# Logical masking along a fan-out-free path

**Conventions.** I write 0 and 1 for the logic values and call the probability that a net carries 1 its one-probability. A transient complements the value of the struck node, whichever value it holds. Strikes come independently of the logic values. While the transient travels, all signals that don't depend on the struck node stay constant, and every gate that responds logically passes a full-swing pulse. These premises leave logic as the one cause of masking.

A path is fan-out-free if each net on it, from the struck node to the last gate, drives one gate input. The other inputs of the gates on the path are its side inputs. I take the circuit to be combinational and without feedback.

## Problem 1. One gate

A transient arrives at one input $x$ of a two-input gate. The side input $s$ has one-probability $r$. With what probability does the output flip, for AND, NAND, OR and NOR?

**Solution.** I compare the output at $x=0$ with the output at $x=1$. With 0 and 1 treated as ordinary numbers,

$$\text{AND}: xs,\qquad \text{OR}: x+s-xs .$$

The change from $x=0$ to $x=1$ is $s$ for AND and $1-s$ for OR. An inversion at the output reverses the sign of the change but not its size, so NAND behaves like AND, and NOR like OR.

| Gate | Side value that lets the flip pass | Probability |
|---|---|---|
| AND, NAND | 1 | $r$ |
| OR, NOR | 0 | $1-r$ |

The value that lets the flip pass is the noncontrolling value. The opposite value fixes the output by itself and masks the transient. A gate of this kind with several side inputs passes the flip when all of them are noncontrolling. An inverter has no side input and passes every flip.

## Problem 2. A whole path

A transient starts at node $y_0$ and meets gates $1,\dots,n$, each with one side input $s_k$. The path is fan-out-free and the side inputs are mutually independent. Let $\nu_k$ be the probability that $s_k$ is noncontrolling for gate $k$. Find the probability $P_n$ that the output of gate $n$ flips.

**Solution.** I first need the side inputs to be the same with and without the strike. A signal from $y_0$ could reach a side input by leaving the path at a branch, or by going through the last gate and back. The first is excluded because the path is fan-out-free, the second because there is no feedback. So each $s_k$ keeps its value.

Let $D_k=1$ if the output of gate $k$ flips, and $D_k=0$ otherwise, with $D_0=1$. Let $N_k=1$ if $s_k$ is noncontrolling, and $N_k=0$ otherwise. By Problem 1 the output of gate $k$ flips exactly when its path input flips and its side input is noncontrolling:

$$D_k=N_kD_{k-1}\quad\Rightarrow\quad D_n=\prod_{k=1}^{n}N_k .$$

This step needs no independence. Taking the mean, I get

$$P_n=\Big\langle\prod_{k=1}^{n}N_k\Big\rangle=\prod_{k=1}^{n}\langle N_k\rangle=\prod_{k=1}^{n}\nu_k ,$$

where the second equality uses the mutual independence of the side inputs.

As a check I take NAND, OR, NAND in series with side one-probabilities $r_1,r_2,r_3$. Summing over the eight side-input patterns gives $r_1(1-r_2)r_3$, as the product demands.

The two premises do different work. If the struck net $x$ also drives the side input of an AND gate, the output is $x\cdot x=x$, and the flip passes with probability 1, whatever the one-probability of $x$. If the path has no such branch but the side inputs depend on each other, $D_n=\prod N_k$ still holds, and I have to average the product as a whole.

## Problem 3. The NAND tree that repeats its own probability

In a tree of two-input NAND gates, every leaf and every gate output drives at most one gate input. The leaves are independent and share the one-probability $p$. For which $p$ between 0 and 1 does every net in the tree have one-probability $p$? What is then the probability that a transient passes $n$ gates?

**Solution.** The two inputs of any gate come from disjoint sets of leaves, so they are independent. If both have one-probability $p$, the output is 0 with probability $p^2$ and 1 with probability $1-p^2$. I require

$$1-p^2=p\quad\Rightarrow\quad p=\frac{\sqrt5-1}{2},$$

the root between 0 and 1, which is 0.6180. Going up the tree gate by gate, I find this value on every net.

The side inputs along a path are leaves or outputs of subtrees. These subtrees share no leaf with each other, so the side inputs are mutually independent. Each is noncontrolling for its NAND gate with probability $p$, and Problem 2 gives

$$P_n=p^n .$$

For a path of 8 gates this is 0.0213.

The result depends on the leaf probability. Suppose that all leaves have one-probability $p+\delta$ instead. One level up I find

$$1-(p+\delta)^2=p-2p\,\delta-\delta^2 .$$

To first order the offset is multiplied by $-2p=-(\sqrt5-1)$, whose magnitude is 1.24. Since this exceeds 1, a small offset grows from level to level with alternating sign.

For a balanced tree with leaf probability $r_0$, a transient starting at a leaf meets side inputs from successive levels. The path probability is

$$P_n=\prod_{k=0}^{n-1}r_k,\qquad r_{k+1}=1-r_k^2 .$$

With $r_0=1/2$ and three gates the factors are $1/2$, $3/4$ and $7/16$. Their product is 0.164, against $p^3=$ 0.236 for the self-repeating tree.

## Problem 4. One stage of a carry chain

Now I turn to an AND-OR carry chain. Stage $i$ receives operand bits $a_i$, $b_i$ and the carry $c_i$, and forms

$$t_i=a_i\ \text{OR}\ b_i,\qquad g_i=a_i\ \text{AND}\ b_i,\qquad c_{i+1}=g_i\ \text{OR}\ (t_i\ \text{AND}\ c_i).$$

All operand bits are independent with one-probability $q$, where $0<q<1$. The carry path contains one AND gate with side input $t_i$ and one OR gate with side input $g_i$. With what probability $\sigma$ does a flip of $c_i$ reach $c_{i+1}$? Is it the product of the two noncontrolling probabilities?

**Solution.** The AND gate needs $t_i=1$ and the OR gate needs $g_i=0$. Both signals come from the same two bits, so I list the cases.

| $a_i,b_i$ | $t_i$ | $g_i$ | $c_{i+1}$ | Probability |
|---|---|---|---|---|
| 0, 0 | 0 | 0 | 0 | $(1-q)^2$ |
| 0, 1 | 1 | 0 | $c_i$ | $q(1-q)$ |
| 1, 0 | 1 | 0 | $c_i$ | $q(1-q)$ |
| 1, 1 | 1 | 1 | 1 | $q^2$ |

The flip passes in the two middle rows:

$$\sigma=2q(1-q).$$

The separate noncontrolling probabilities are

$$P(t_i=1)=q(2-q),\qquad P(g_i=0)=1-q^2 .$$

Their product divided by $\sigma$ is

$$\frac{q(2-q)(1-q^2)}{2q(1-q)}=\frac{(2-q)(1+q)}{2}=1+\frac{q(1-q)}{2}>1 .$$

So multiplying gate by gate overstates the passage. The path is fan-out-free, but its side inputs within a stage are dependent: $t_i=1$ makes $g_i=1$ more likely. I therefore keep the stage together as one factor $\sigma$.

The passage probability $\sigma$ peaks at $q=1/2$, where the noncontrolling probabilities of the two side inputs cross. All three are plotted for one stage against the one-probability $q$ of the operand bits, together with the gate-by-gate product, which lies above $\sigma$ everywhere between the end points. Toward small $q$ the AND gate does most of the masking, toward large $q$ the OR gate.

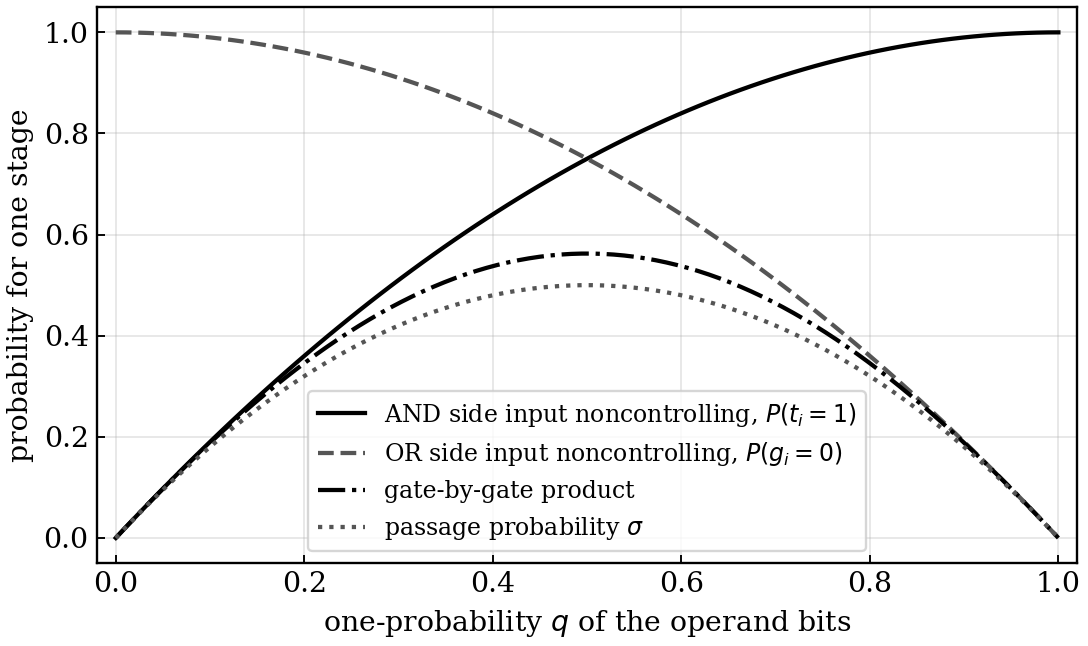

## Problem 5. The carry path with mostly zero operands

Each carry drives the AND gate of the next stage and nothing else, and the last carry is the output. The operand bits have one-probability $q=$ 0.1. A transient strikes a carry net with $m=$ 4 stages ahead of it. Find the probability that it reaches the output, and compare it with balanced operands, $q=1/2$.

**Solution.** By Problem 2 the flip reaches the output when all side inputs on the path are noncontrolling. I group these conditions by stage. Different stages use different operand bits, so the stage conditions are mutually independent, and

$$P=\sigma^m=[2q(1-q)]^m .$$

For the mostly zero operands $\sigma=$ 0.180, and the transient reaches the output with probability 0.00105. The gate-by-gate product would give 0.00125, too large by a factor of 1.19.

The separate probabilities show where the masking sits. The AND gate has a noncontrolling side input with probability 0.190, the OR gate with probability 0.990. Zeros in the operands block the AND gates and open the OR gates.

For balanced operands I write

$$\sigma=\frac12-2\left(q-\frac12\right)^2 ,$$

which has its maximum $1/2$ at $q=1/2$. The path probability is then $2^{-m}$, here 0.0625. Mostly zero operands lower it by a factor of 59.5.

## Problem 6. A strike anywhere on the carry path

The same chain has $N=$ 16 stages. A strike hits, with equal probability, one of $2N$ nodes: the carry input of a stage or the output of its AND gate. What is the probability that the last carry flips?

**Solution.** A flip at the carry input of a stage with $k$ further stages behind it must pass $k+1$ stages, with probability $\sigma^{k+1}$. A flip at the AND output of that stage has already passed the AND gate. It needs $g_i=0$, with probability $1-q^2$, and then passes $k$ stages. The operand bits of those stages are independent of $g_i$, so the probability is $(1-q^2)\sigma^k$.

Summing over all nodes, I obtain the mean number $S$ of nodes whose flip would reach the output:

$$S=(\sigma+1-q^2)\sum_{k=0}^{N-1}\sigma^k=(1-q)(1+3q)\,\frac{1-\sigma^N}{1-\sigma}.$$

Here I used $\sigma+1-q^2=1+2q-3q^2=(1-q)(1+3q)$. The numbers are $S=$ 1.43 and, for one random strike,

$$P_{\text{strike}}=\frac{S}{2N},$$

which is 0.0446.

The two nodes of the last stage contribute the fraction $(1-\sigma)/(1-\sigma^N)$ of $S$, here 0.820. As $N$ grows, $\sigma^N$ tends to 0 and $S$ tends to the constant $(1-q)(1+3q)/(1-\sigma)$. Further stages then add nodes to be struck but leave the mean number of nodes that can upset the last carry bounded, and $P_{\text{strike}}$ falls as $1/N$.